\section*{Appendix: Permittivity of a bare absorbing surface from one ellipsometric reading}

Vacuum fills $z<0$ and a homogeneous, isotropic, nonmagnetic medium fills $z>0$. The interface is flat and sharp and carries no overlayer. Fields vary as $\exp[i(\omega t-\mathbf{k}\cdot\mathbf{r})]$, so an absorbing medium has the relative permittivity $\varepsilon=\varepsilon_1-i\varepsilon_2$ with $\varepsilon_2>0$. Light arrives in the $xz$ plane at an angle $\theta$ from the normal, with $0<\theta<\pi/2$, and $k_0=\omega/c=2\pi/\lambda$.

The $s$ amplitude is the component $E_y$. The $p$ amplitude is measured along $\hat{\mathbf{y}}\times\hat{\mathbf{k}}$ for each wave, so that a positive amplitude has a positive $H_y$. The ellipsometric angles are defined by
\begin{equation}
\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0\le\psi\le\frac{\pi}{2}.
\label{eq:rho}
\end{equation}

\subsection*{Problem 1: The two reflection coefficients}

Derive $r_s$ and $r_p$ from the continuity of the tangential fields, and find $\rho$ in the limit of normal incidence.

\paragraph{Solution.}
Continuity along $x$ fixes the same $k_x=k_0\sin\theta$ for all waves. The normal components are $k_0\cos\theta$ for the incident wave, $-k_0\cos\theta$ for the reflected wave and $k_0q$ for the transmitted wave, where
\begin{equation}
q^2=\varepsilon-\sin^2\theta,\qquad \mathrm{Im}\,q<0 .
\label{eq:q}
\end{equation}
The sign of $\mathrm{Im}\,q$ makes $\exp(-ik_0qz)$ decay into the medium. Since $\mathrm{Im}\,q^2=2\,\mathrm{Re}\,q\,\mathrm{Im}\,q=-\varepsilon_2<0$, it follows that $\mathrm{Re}\,q>0$.

For $s$ light, $E_y$ and $H_x=-k_zE_y/(\omega\mu_0)$ are continuous. With $t_s$ the transmitted amplitude for unit incident amplitude,
\begin{equation}
1+r_s=t_s,\qquad \cos\theta\,(1-r_s)=q\,t_s .
\end{equation}
For $p$ light, $H_y$ and $E_x=k_zH_y/(\omega\varepsilon_0\varepsilon)$ are continuous, with $\varepsilon=1$ in vacuum. With $t_H$ the transmitted amplitude of $H_y$,
\begin{equation}
1+r_p=t_H,\qquad \cos\theta\,(1-r_p)=\frac{q}{\varepsilon}\,t_H .
\end{equation}
The incident and reflected waves both travel in vacuum, so their ratio of $H_y$ amplitudes equals their ratio of $p$ electric amplitudes. Eliminating $t_s$ and $t_H$ gives
\begin{equation}
r_s=\frac{\cos\theta-q}{\cos\theta+q},\qquad
r_p=\frac{\varepsilon\cos\theta-q}{\varepsilon\cos\theta+q}.
\label{eq:fresnel}
\end{equation}
As $\theta\to0$, $q^2\to\varepsilon$. Then $r_s\to(1-q)/(1+q)$ and $r_p\to(q-1)/(q+1)$, so $\rho\to-1$.

\subsection*{Problem 2: The ratio in closed form}

Show that $\rho$ depends on the medium through a linear fractional function of $q$.

\paragraph{Solution.}
Insert $\varepsilon=q^2+\sin^2\theta$ into the numerator of $r_p$ and use $\cos^2\theta+\sin^2\theta=1$ to split the term $q$:
\begin{equation}
\varepsilon\cos\theta-q=(\cos\theta-q)(\sin^2\theta-q\cos\theta).
\end{equation}
Replacing $q$ by $-q$ leaves $\varepsilon$ unchanged and gives the denominator,
\begin{equation}
\varepsilon\cos\theta+q=(\cos\theta+q)(\sin^2\theta+q\cos\theta).
\end{equation}
The first factors form $r_s$. It is nonzero because $\mathrm{Im}\,q<0$ excludes $q=\cos\theta$, and it cancels in the ratio:
\begin{equation}
\rho=\frac{\sin^2\theta-q\cos\theta}{\sin^2\theta+q\cos\theta}.
\label{eq:moebius}
\end{equation}
The denominator has a positive real part, so $\rho$ is finite.

\subsection*{Problem 3: Inversion}

Solve for $\varepsilon$ in terms of $\rho$ and $\theta$.

\paragraph{Solution.}
Equation (\ref{eq:moebius}) gives
\begin{equation}
1+\rho=\frac{2\sin^2\theta}{\sin^2\theta+q\cos\theta},\qquad
1-\rho=\frac{2q\cos\theta}{\sin^2\theta+q\cos\theta}.
\end{equation}
For $\theta>0$ the first expression is nonzero. Division yields
\begin{equation}
u\equiv\frac{1-\rho}{1+\rho}=\frac{q\cos\theta}{\sin^2\theta},\qquad
q=u\sin\theta\tan\theta .
\label{eq:u}
\end{equation}
With $\varepsilon=\sin^2\theta+q^2$ the result is
\begin{equation}
\varepsilon=\sin^2\theta\left[1+\tan^2\theta\left(\frac{1-\rho}{1+\rho}\right)^2\right].
\label{eq:main}
\end{equation}
No root has to be chosen, because $q$ itself is fixed by $\rho$ and enters squared. At $\theta=0$ every medium with $\varepsilon\neq1$ gives $\rho=-1$, so the reading then carries no information on $\varepsilon$.

Under the opposite time convention, $\exp(-i\omega t)$, all complex amplitudes are conjugated. Then $\Delta$ changes sign and $\varepsilon=\varepsilon_1+i\varepsilon_2$, while Eq.~(\ref{eq:main}) keeps its form because its coefficients are real.

\subsection*{Problem 4: Real and imaginary parts}

Express $\varepsilon_1$ and $\varepsilon_2$ through $\psi$ and $\Delta$, and find the ranges of these angles for an absorbing half-space.

\paragraph{Solution.}
Multiply the numerator and denominator of $u$ by $(1+\rho^*)\cos^2\psi$:
\begin{equation}
u=\frac{\cos2\psi-i\sin2\psi\sin\Delta}{D},\qquad
D=1+\sin2\psi\cos\Delta .
\label{eq:ureal}
\end{equation}
Squaring $u$ and separating the parts of Eq.~(\ref{eq:main}) gives
\begin{equation}
\varepsilon_1=\sin^2\theta\left[1+\tan^2\theta\,
\frac{\cos^22\psi-\sin^22\psi\sin^2\Delta}{D^2}\right],
\label{eq:e1}
\end{equation}
\begin{equation}
\varepsilon_2=\sin^2\theta\tan^2\theta\,\frac{\sin4\psi\sin\Delta}{D^2}.
\label{eq:e2}
\end{equation}
By Eq.~(\ref{eq:u}), $u$ is a positive multiple of $q$, so $\mathrm{Re}\,u>0$ and $\mathrm{Im}\,u<0$. Since $D=|1+\rho|^2\cos^2\psi>0$, Eq.~(\ref{eq:ureal}) requires $\cos2\psi>0$ and $\sin2\psi\sin\Delta>0$. Hence $0<\psi<\pi/4$ and, modulo $2\pi$, $0<\Delta<\pi$. A reading outside these ranges contradicts at least one premise of the model or its sign convention.

\subsection*{Problem 5: Propagation of angular errors}

Find the first-order change of $\varepsilon$ caused by small errors $\delta\psi$, $\delta\Delta$ and $\delta\theta$.

\paragraph{Solution.}
From Eq.~(\ref{eq:rho}),
\begin{equation}
\delta\rho=\rho\left(\frac{2\,\delta\psi}{\sin2\psi}+i\,\delta\Delta\right).
\end{equation}
Since $du/d\rho=-2/(1+\rho)^2$, Eq.~(\ref{eq:main}) gives
\begin{equation}
\frac{\partial\varepsilon}{\partial\rho}=-4\sin^2\theta\tan^2\theta\,
\frac{1-\rho}{(1+\rho)^3}.
\end{equation}
At fixed $\rho$, the derivative of $\sin^2\theta\tan^2\theta=\sin^4\theta/\cos^2\theta$ is $2\tan^3\theta\,(1+\cos^2\theta)$. Therefore
\begin{equation}
\delta\varepsilon=\frac{\partial\varepsilon}{\partial\rho}\,\delta\rho
+\left[\sin2\theta+2u^2\tan^3\theta\,(1+\cos^2\theta)\right]\delta\theta ,
\label{eq:err}
\end{equation}
with all angles in radians.

\subsection*{Problem 6: A model of an opaque TiN film}

A model of an opaque TiN film is read at $\lambda=500$~nm and $\theta=70^\circ$. The readings set for this model are $\psi=32^\circ$ and $\Delta=83^\circ$. The film has an assumed thickness $d=200$~nm, and each angle has an assumed error of $0.02^\circ$. Find the permittivity, the complex index $n-ik$, the attenuation across the film and the effect of the angular errors. The results belong to the model.

\paragraph{Solution.}
Both ellipsometric angles lie in the ranges of Problem 4. The ratio and its transform are
\begin{equation}
\rho=0.0762+0.620\,i,\qquad
u=0.395-0.804\,i .
\end{equation}
Equation (\ref{eq:main}) then gives
\begin{equation}
\varepsilon_1=-2.39,\qquad \varepsilon_2=4.23.
\end{equation}
The root $n-ik=\sqrt{\varepsilon}$ with $n>0$ has
\begin{equation}
n=1.11,\qquad k=1.90.
\end{equation}
Here $\varepsilon_1=n^2-k^2$ is negative, so $k>n$.

The permittivity parts $\varepsilon_1$ and $\varepsilon_2$ are plotted against $\Delta$, with $\theta=70^\circ$ and $\psi=32^\circ$ held fixed. As $\Delta$ increases over the plotted range, $\varepsilon_1$ falls from positive to negative values while $\varepsilon_2$ rises. The vertical line marks the model reading $\Delta=83^\circ$, which lies where $\varepsilon_1$ is negative.

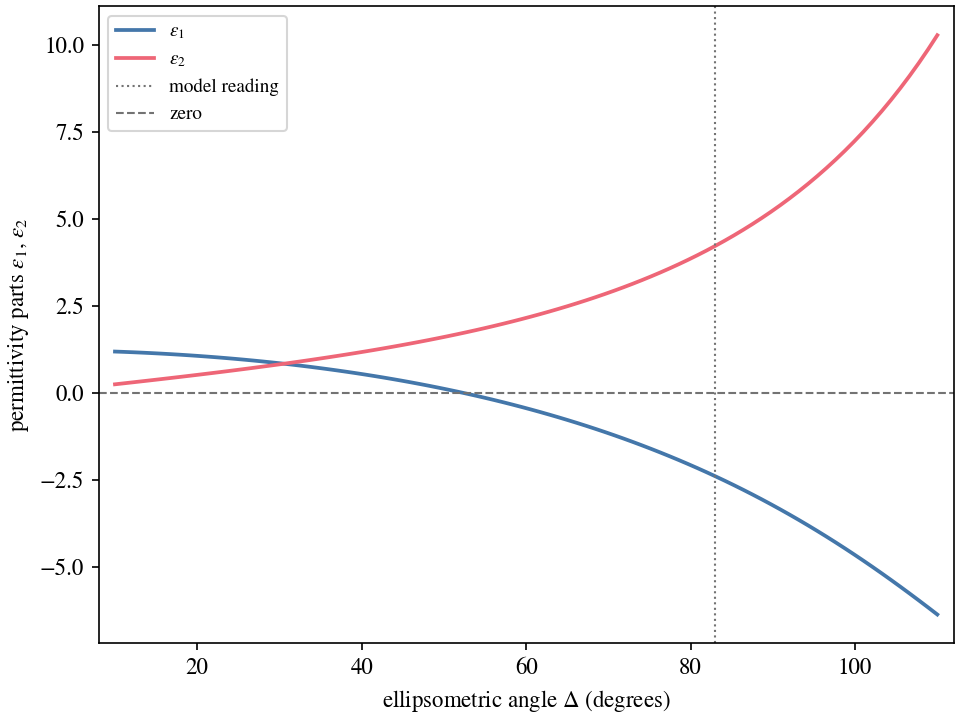

\emph{Forward check.} Computing $q$ from Eq.~(\ref{eq:q}) and inserting it into Eq.~(\ref{eq:fresnel}) gives $|r_p|=0.550$ and $|r_s|=0.880$. Their complex ratio $r_p/r_s$ returns the value of $\rho$ set by the readings.

\emph{Attenuation.} The field amplitude in the film falls by a factor $e$ over the depth
\begin{equation}
\ell=\frac{\lambda}{2\pi|\mathrm{Im}\,q|},
\end{equation}
which is 38.3~nm. A wave that crosses the film and returns is multiplied by a factor of modulus $\exp(-2d/\ell)$, or 0.0029\,\%. This factor multiplies the contribution of the back face, which the half-space model omits.

\emph{Angular errors.} Equation (\ref{eq:err}), with one angle at a time raised by $0.02^\circ$, gives these shifts:

\begin{center}
\begin{tabular}{lccc}
\hline
Angle raised & $\delta\varepsilon_1$ & $\delta\varepsilon_2$ & $|\delta\varepsilon|$ \\
\hline
$\psi$ & $-0.0057$ & $-0.0049$ & $0.0075$ \\
$\Delta$ & $-0.0022$ & $0.0026$ & $0.0034$ \\
$\theta$ & $-0.0077$ & $0.0103$ & $0.0128$ \\
\hline
\end{tabular}
\end{center}

For equal angular errors, the angle of incidence shifts the permittivity of this model most, followed by $\psi$ and then $\Delta$.